\section*{Thermomechanical noise for viscous and structural damping}

\subsection*{Statement}

A rotor with moment of inertia $I$ and angle $\theta$ hangs from a linear suspension in classical thermal equilibrium at temperature $T$. For a time dependence $e^{i\omega t}$ with $\omega=2\pi f>0$, the restoring torque is $-K\theta$. The complex stiffness is $K=\kappa(1+i\phi)$, where the positive quantities $\kappa$ and $\phi$ (the loss factor) may depend on $\omega$. Spectra are one-sided, with $\langle\theta^2\rangle=\int_0^\infty S_\theta\,df$. The thermal torque $N$ and the angle have the spectra
\begin{equation}\label{eq:general}
S_N=\frac{4k_BT\kappa\phi}{\omega},\qquad
S_\theta=\frac{4k_BT\kappa\phi}{\omega\left[(\kappa-I\omega^2)^2+\kappa^2\phi^2\right]}.
\end{equation}
This is the fluctuation-dissipation theorem, $S_\theta=-(4k_BT/\omega)\,\mathrm{Im}\,\chi$, for the response $\chi=1/(K-I\omega^2)$. For translation, read displacement, mass and force in place of $\theta$, $I$ and $N$.

\emph{Viscous damping} means constant $\kappa=I\omega_0^2$ and $\phi=\omega/(\omega_0Q)$, with quality factor $Q$. The torque noise is white. The minimum detectable torque, defined as the rms noise torque in a bandwidth $B$, follows from it:
\begin{equation}\label{eq:viscous}
S_N=\frac{4k_BTI\omega_0}{Q},\qquad
N_{\min}=\sqrt{\frac{4\kappa k_BTB}{\omega_0Q}}.
\end{equation}

\emph{Structural damping} means constant $\kappa=I\omega_0^2$ and constant $\phi<1$ over a band of frequencies. Within that band $S_\theta$ falls as $1/f$ below resonance and as $1/f^5$ above it:
\begin{equation}\label{eq:structural}
S_\theta\simeq\frac{4k_BT\phi}{\kappa(1+\phi^2)\,\omega}\quad(\omega\ll\omega_0),\qquad
S_\theta\simeq\frac{4k_BT\kappa\phi}{I^2\omega^5}\quad(\omega\gg\omega_0).
\end{equation}

\subsection*{Proof for a model with one internal coordinate}

Attach to the rotor, in parallel, a spring $\kappa_s$, a dashpot $\gamma$ and one Maxwell element. The element is a spring $c$, twisted by $u$, in series with a dashpot $c\tau$. The Langevin equations are
\begin{equation}\label{eq:langevin}
I\ddot\theta=-\kappa_s\theta-\gamma\dot\theta-cu+\xi_0,\qquad
\dot u=\dot\theta-\frac{u}{\tau}-\frac{\xi_1}{c\tau}.
\end{equation}
The independent Gaussian torques $\xi_0$ and $\xi_1$ have zero mean and the correlations $2k_BT\gamma\,\delta(t-t')$ and $2k_BTc\tau\,\delta(t-t')$.

For the vector $(\theta,\dot\theta,u)$ the drift and noise matrices are
\begin{equation}
A=\begin{pmatrix}0&1&0\\-\kappa_s/I&-\gamma/I&-c/I\\0&1&-1/\tau\end{pmatrix},\qquad
D=2k_BT\,\mathrm{diag}\left(0,\frac{\gamma}{I^2},\frac{1}{c\tau}\right).
\end{equation}
The stationarity condition $AC+CA^{\mathsf T}+D=0$ is solved by the covariance $C=k_BT\,\mathrm{diag}(1/\kappa_s,1/I,1/c)$. This is the Gibbs covariance for the energy $(\kappa_s\theta^2+I\dot\theta^2+cu^2)/2$, so the chosen noise describes equilibrium, with $\langle\theta^2\rangle=k_BT/\kappa_s$.

Fourier transforming Eq.~\eqref{eq:langevin} and eliminating $u$ gives $(K-I\omega^2)\theta=N$, where
\begin{equation}
K=\kappa_s+i\omega\gamma+\frac{ic\,\omega\tau}{1+i\omega\tau},\qquad
N=\xi_0+\frac{\xi_1}{1+i\omega\tau}.
\end{equation}
A correlation $a\,\delta(t-t')$ has the one-sided spectrum $2a$, and independent spectra add:
\begin{equation}
S_N=4k_BT\left(\gamma+\frac{c\tau}{1+\omega^2\tau^2}\right)=\frac{4k_BT}{\omega}\,\mathrm{Im}\,K.
\end{equation}
With $\mathrm{Im}\,K=\kappa\phi$ and $S_\theta=S_N/|K-I\omega^2|^2$, the model reproduces Eq.~\eqref{eq:general} at every frequency.

Removing the element ($c\to0$) and setting $\gamma=I\omega_0/Q$ gives viscous damping, and $N_{\min}^2=S_NB$ gives Eq.~\eqref{eq:viscous}. Here $S_\theta$ is flat at low frequency and falls as $f^{-4}$ at high frequency. With the element alone ($\gamma=0$) it is flat at low frequency and falls as $f^{-6}$ at high frequency.

\subsection*{Constant loss from many elements}

Independent elements add their terms to $K$ and $S_N$, so Eq.~\eqref{eq:general} holds for any number of them. Set $\gamma=0$ and take a continuum with stiffnesses $dc=g\,d\tau/\tau$ for $\tau_1<\tau<\tau_2$. Integration gives
\begin{equation}\label{eq:continuum}
\kappa=\kappa_s+\frac g2\ln\frac{1+\omega^2\tau_2^2}{1+\omega^2\tau_1^2},\qquad
\kappa\phi=g\left(\arctan\omega\tau_2-\arctan\omega\tau_1\right).
\end{equation}
The stiffness lies between $\kappa_s$ and $\kappa_s+g\ln(\tau_2/\tau_1)$, and $\kappa\phi\simeq\pi g/2$ in the band $1/\tau_2\ll\omega\ll1/\tau_1$. For $g\ln(\tau_2/\tau_1)\ll\kappa_s$, both $\kappa$ and $\phi$ are therefore constant in this band to leading order. The bracket in Eq.~\eqref{eq:general} then tends to $\kappa^2(1+\phi^2)$ below resonance and to $I^2\omega^4$ above it, which proves Eq.~\eqref{eq:structural}.

A $1/f$ law continued to zero frequency would make $\langle\theta^2\rangle$ diverge. The continuum spectrum instead levels off at $4k_BTg(\tau_2-\tau_1)/\kappa_s^2$. Each element adds a separate quadratic term to the energy, so the variance remains $k_BT/\kappa_s$.

\subsection*{Tungsten-fibre torsion balance}

The compiled room-temperature elastic constants of tungsten listed by Blaschke are $C_{11}=522.39$, $C_{12}=204.37$ and $C_{44}=160.58$~GPa. Model the fibre as massless and isotropic, with the Voigt shear modulus $G=(C_{11}-C_{12}+3C_{44})/5=160$~GPa. Assume a radius $r=10~\mu$m, a length $L=1$~m, an inertia $I=1.0 \times 10^{-5}$~kg\,m$^2$ and $Q=5000$. The results below belong to this model.

Take the stiffness at resonance to be $\kappa_0=\pi Gr^4/(2L)=2.51 \times 10^{-9}$~N\,m/rad. With $\omega_0^2=\kappa_0/I$, the resonance lies at $0.00252$~Hz. At $T=300$~K, viscous damping gives $N_{\min}=7.25 \times 10^{-18}$~N\,m for $B=0.0001$~Hz.

Four suspensions are matched to $\kappa=\kappa_0$ and $\phi=1/Q$ at $\omega_0$:
\begin{itemize}
\item the viscous one;
\item one element, with $\gamma=0$, $\tau=1/\omega_0$, $c=2\kappa_0/Q$ and $\kappa_s=\kappa_0-c/2$;
\item the continuum, with an assumed $\Lambda=\omega_0\tau_2=1/(\omega_0\tau_1)=10000$, for which Eq.~\eqref{eq:continuum} requires $g=1.27 \times 10^{-4}\,\kappa_0$ and $\kappa_s=\kappa_0-g\ln\Lambda$;
\item constant $\kappa$ and $\phi$.
\end{itemize}
Equation~\eqref{eq:general} gives the following values of $S_\theta$ in rad$^2$/Hz.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\omega/\omega_0$ & viscous & one element & continuum & constant $\phi$\\
\hline
$0.01$ & $8.32 \times 10^{-14}$ & $1.66 \times 10^{-13}$ & $8.28 \times 10^{-12}$ & $8.32 \times 10^{-12}$\\
$0.1$ & $8.49 \times 10^{-14}$ & $1.68 \times 10^{-13}$ & $8.49 \times 10^{-13}$ & $8.49 \times 10^{-13}$\\
$1$ & $2.08 \times 10^{-6}$ & $2.08 \times 10^{-6}$ & $2.08 \times 10^{-6}$ & $2.08 \times 10^{-6}$\\
$10$ & $8.49 \times 10^{-18}$ & $1.68 \times 10^{-19}$ & $8.48 \times 10^{-19}$ & $8.49 \times 10^{-19}$\\
$100$ & $8.32 \times 10^{-22}$ & $1.66 \times 10^{-25}$ & $8.27 \times 10^{-24}$ & $8.32 \times 10^{-24}$\\
\hline
\end{tabular}
\end{center}

All four equal $4k_BTQ/(\kappa_0\omega_0)$ at resonance. The continuum agrees with constant $\phi$ to better than one percent in each row. Its slope $d\ln S_\theta/d\ln f$ is $-0.993$ in the first row and $-5.007$ in the last, against $-1$ and $-5$ in Eq.~\eqref{eq:structural}. At equal $Q$, the torque spectrum for constant $\phi$ is $\omega_0/\omega$ times the viscous one, hence larger below resonance and smaller above it.

The plot below shows the torque spectrum $S_N$ of the four suspensions for $T=300$~K, $Q=5000$ and $\Lambda=10000$; the curves cross at $\omega_0$, where they are matched. The viscous spectrum is white, while that of one element is flat below $\omega_0$ and falls as $f^{-2}$ above it. The continuum follows the $1/f$ law of constant $\phi$ in the band $1/\tau_2\ll\omega\ll1/\tau_1$, levels off below this band and falls as $f^{-2}$ above it.

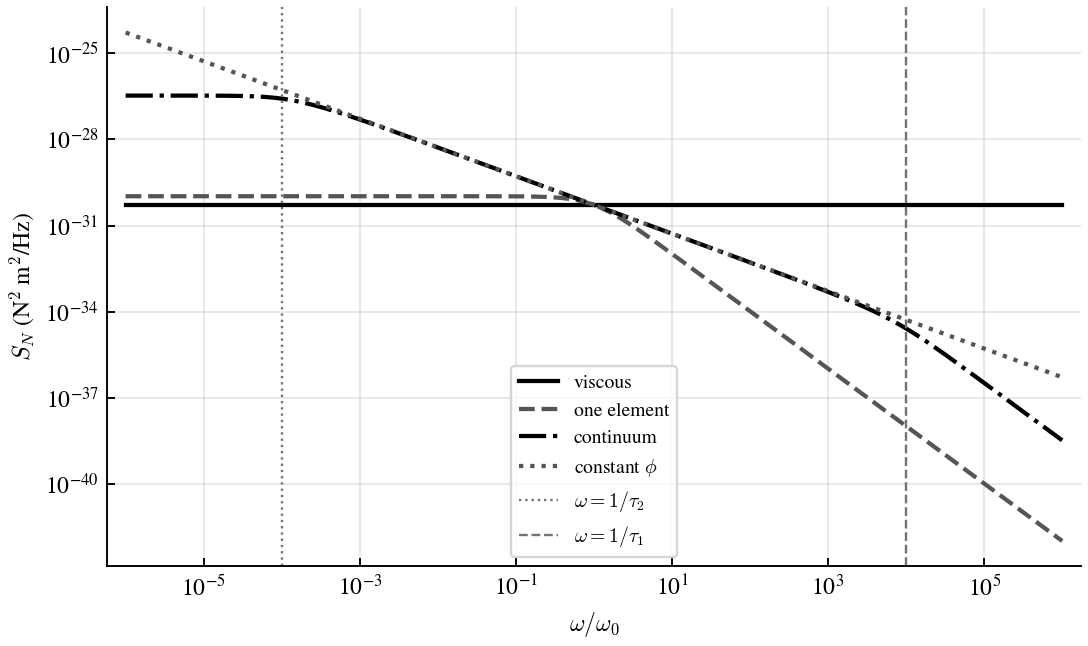

